# Douglas stepping for a power die: regimes of the amplification factor

## Scheme and bound

I solve $\partial_t T = D\nabla^2 T + \text{source}$ with constant diffusivity $D$ in a periodic box, on a uniform grid with cell sizes $h_i$ and time step $\tau$. Let $\delta_i^2$ be the central second difference divided by $h_i^2$, and let $A_i=\tfrac12 D\tau\,\delta_i^2$. Two runs with the same source differ by an error $u$ that obeys the source-free Douglas stages

$$(1-A_1)u^{*}=(1+A_1+2A_2+2A_3)u^n,$$
$$(1-A_2)u^{**}=u^{*}-A_2u^n,\qquad (1-A_3)u^{n+1}=u^{**}-A_3u^n .$$

On a Fourier mode with wavenumbers $q_i$, each $A_i$ becomes $-a_i$, with

$$a_i=r_i\sin^2\frac{\theta_i}{2},\qquad r_i=\frac{2D\tau}{h_i^2},\qquad \theta_i=q_ih_i .$$

Subtracting the old amplitude in each stage gives $(1+a_1)(g^*-1)=-2S$, then $(1+a_2)(g^{**}-1)=g^*-1$, then $(1+a_3)(g-1)=g^{**}-1$. Hence

$$g=1-\frac{2S}{P},\qquad S=a_1+a_2+a_3,\qquad P=(1+a_1)(1+a_2)(1+a_3).$$

With $e_2=a_1a_2+a_1a_3+a_2a_3$ and $e_3=a_1a_2a_3$, I have $P=1+S+e_2+e_3$. Since $a_i\ge0$, this gives $0\le S/P<1$, so

$$-1<g\le 1\quad\text{for every }\tau>0 .$$

By Parseval's theorem the root-mean-square error cannot grow. That is unconditional stability under the premises above.

## Dimensional analysis

The eight quantities $D,\tau,h_i,q_i$ carry two dimensions, length and time, so six groups remain: $r_i$ and $\theta_i$. They enter $g$ through the three $a_i$. Diffusivity and step appear as the product $D\tau$: doubling $D$ has the same effect on $g$ as doubling $\tau$.

For a smooth mode, $|\theta_i|\ll1$,

$$a_i=\tfrac12D\tau q_i^2\left(1-\frac{\theta_i^2}{12}+\dots\right).$$

Refining $h_i$ at fixed $q_i$ therefore leaves $a_i$ finite. At the grid limit, $\theta_i=\pi-\epsilon$, I get $a_i=r_i(1-\epsilon^2/4+\dots)$, which grows as $h_i^{-2}$.

## Small steps

The equation discretised in space alone multiplies a mode by $e^{-2S}$ per step. Expanding both factors,

$$g-e^{-2S}=-\tfrac23S\,(S^2-3e_2)+O(a^4),$$
$$S^2-3e_2=\tfrac12\left[(a_1-a_2)^2+(a_2-a_3)^2+(a_3-a_1)^2\right].$$

The local error is of order $\tau^3$, and over a fixed time it accumulates to order $\tau^2$. Unsplit Crank-Nicolson has the factor $(1-S)/(1+S)$ and the leading error $-\tfrac23S^3$. Splitting adds $+2Se_2$, which reduces the magnitude of that term. For $a_1=a_2=a_3=a$ the cubic term vanishes and $6a^4$ leads.

## One direction small or large

I hold $a_1,a_2$ fixed and set $s=a_1+a_2$, $p=(1+a_1)(1+a_2)$. Then

$$g=1-\frac2p-\frac{2(s-1)}{p(1+a_3)} .$$

- Small $a_3$: $\;g=\dfrac{(1-a_1)(1-a_2)}{p}+\dfrac{2(s-1)}{p}a_3+O(a_3^2)$.
- Large $a_3$: $\;g=1-\dfrac2p-\dfrac{2(s-1)}{p\,a_3}+O(a_3^{-2})$.

The crossover between these forms is at $a_3\sim1$. The direction of change switches at $s=1$: below it $g$ falls with $a_3$, above it $g$ rises. The formula for $g$ is symmetric, so the same holds for $a_1$ and $a_2$.

## Large steps

With the mode and grid fixed, every nonzero $a_i$ grows as $\tau$. The limit depends on how many are nonzero:

- one: $g=-1+2/a_1+O(\tau^{-2})$;
- two: $g=1-2(1/a_1+1/a_2)+O(\tau^{-2})$;
- three: $g=1-2S/e_3+2Se_2/e_3^2+O(\tau^{-4})$.

In each case $|g|\to1$. The bound survives, but damping disappears: a layered error alternates in sign, while an error varying in two or three directions freezes.

## Crossovers on a flat cell

Take $h_1=h_2=h$, $\rho=h/h_3$ and the corner mode $\theta_i=\pi$. With $r=r_3$,

$$g_c(r)=1-\frac{2r(1+2/\rho^2)}{(1+r)(1+r/\rho^2)^2}.$$

Setting the derivative to zero gives $2r^2+r-\rho^2=0$, so the minimum lies at

$$r_m=\frac{\sqrt{1+8\rho^2}-1}{4}=\frac{\rho}{\sqrt2}-\frac14+O(\rho^{-1}).$$

In time units this is $\tau_m\simeq hh_3/(2\sqrt2D)$ for large $\rho$: the product of the two cell sizes sets the turning point. The minimum value is $g_c=-1+4\sqrt2/\rho+O(\rho^{-2})$, so flat cells bring the corner mode towards the lower bound.

A negative range exists once the minimum passes zero. Combining $g_c=0$ with the condition for the minimum gives $2r^2-2r-1=0$, hence $r=(1+\sqrt3)/2$ and

$$\rho_c=\sqrt{\frac{5+3\sqrt3}{2}}=2.26.$$

For $\rho<\rho_c$ the corner mode keeps its sign at every step size. For large $\rho$ it is negative between

$$r_-=1+\frac{2}{\rho^4}+\dots,\qquad r_+=(\sqrt2-1)\rho^2-\left(1-\frac1{\sqrt2}\right)+\dots$$

The lower edge is set by $h_3^2/D$, the upper by $h^2/D$.

## Numbers for a switching burst

I use a model power die with an assumed diffusivity of 1 cm²/s. The chosen cells are 50 µm wide in both lateral directions and 5 µm thick, so $\rho=10$. The burst lasts 200 µs.

The step at which $r_3=1$ is 0.125 µs; for $r_1=1$ it is 12.5 µs. The corner mode turns at $\tau_m=0.853$ µs and is negative between 0.125 µs and 5.14 µs.

For comparison, forward Euler has the factor $1-2S$ and needs $r_1+r_2+r_3\le1$ to keep every mode bounded on a grid that carries the corner mode. Here that means $\tau\le0.123$ µs, or at least 1632 steps per burst.

| $\tau$ (µs) | $r_3$ | $r_1$ | $g$, layered $(0,0,\pi)$ | $g$, corner $(\pi,\pi,\pi)$ |
|---|---|---|---|---|
| 0.1 | 0.800 | 0.00800 | 0.111 | 0.108 |
| 1 | 8 | 0.0800 | −0.778 | −0.555 |
| 10 | 80 | 0.800 | −0.975 | 0.378 |
| 100 | 800 | 8 | −0.998 | 0.975 |

At $\tau=100$ µs, a fraction 0.950 of a corner error survives the burst, and 0.995 of a layered one. The space-discretised equation would damp the corner error by 3264 factors of $e$. The run is stable, yet it retains grid-scale errors that diffusion should remove.

At which step sizes does the scheme damp grid-scale errors, and where does it merely preserve them? The plot shows the factor per step against $\tau$ for the layered and corner modes, with $e^{-2S}$ for the corner mode as reference, at $D=1$ cm²/s, $h_1=h_2=50$ µm and $h_3=5$ µm. Both modes are damped strongly near $\tau=0.125$ µs, but at large steps the layered factor tends to $-1$ and the corner factor turns back up towards $1$, while $e^{-2S}$ falls to zero.

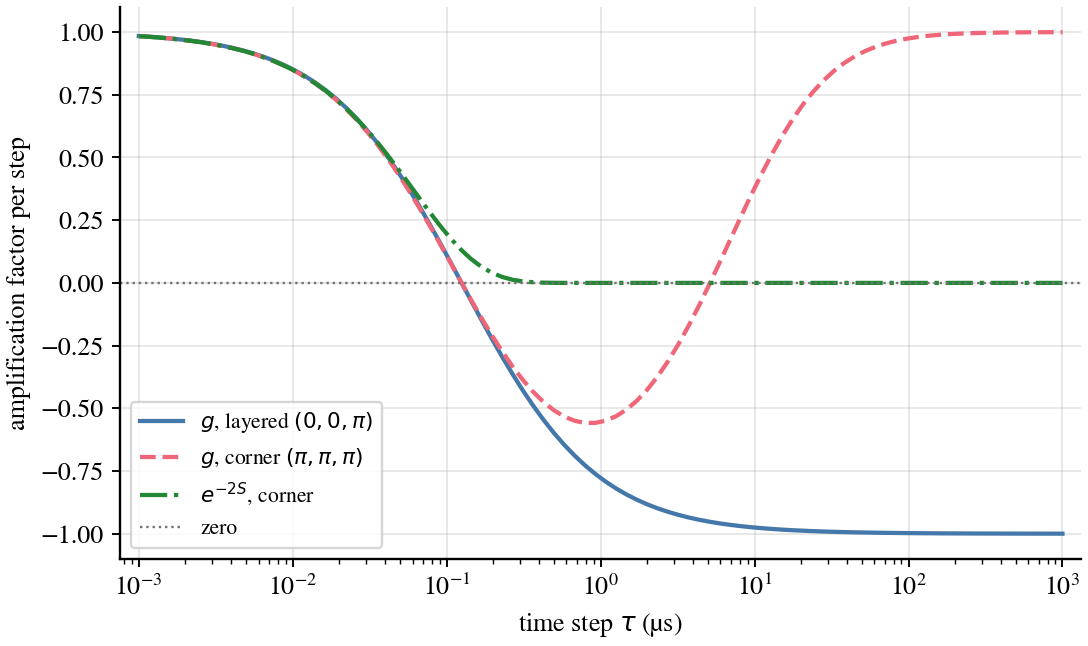

For a smooth hot-spot mode I choose wavelengths of 1 mm laterally and 0.4 mm through the thickness direction of the periodic box. At $\tau=1$ µs, multiplying the leading local error by the number of steps gives a relative amplitude error of −2.33 × 10⁻⁴ over the burst. Repeated multiplication by $g$, compared with $e^{-2S}$, gives −2.33 × 10⁻⁴.

Two step scales therefore need separate checks: $D\tau q_i^2$ for the accuracy of the hot spot, and $D\tau/h_i^2$ for the damping of grid-scale errors. Stability restricts neither.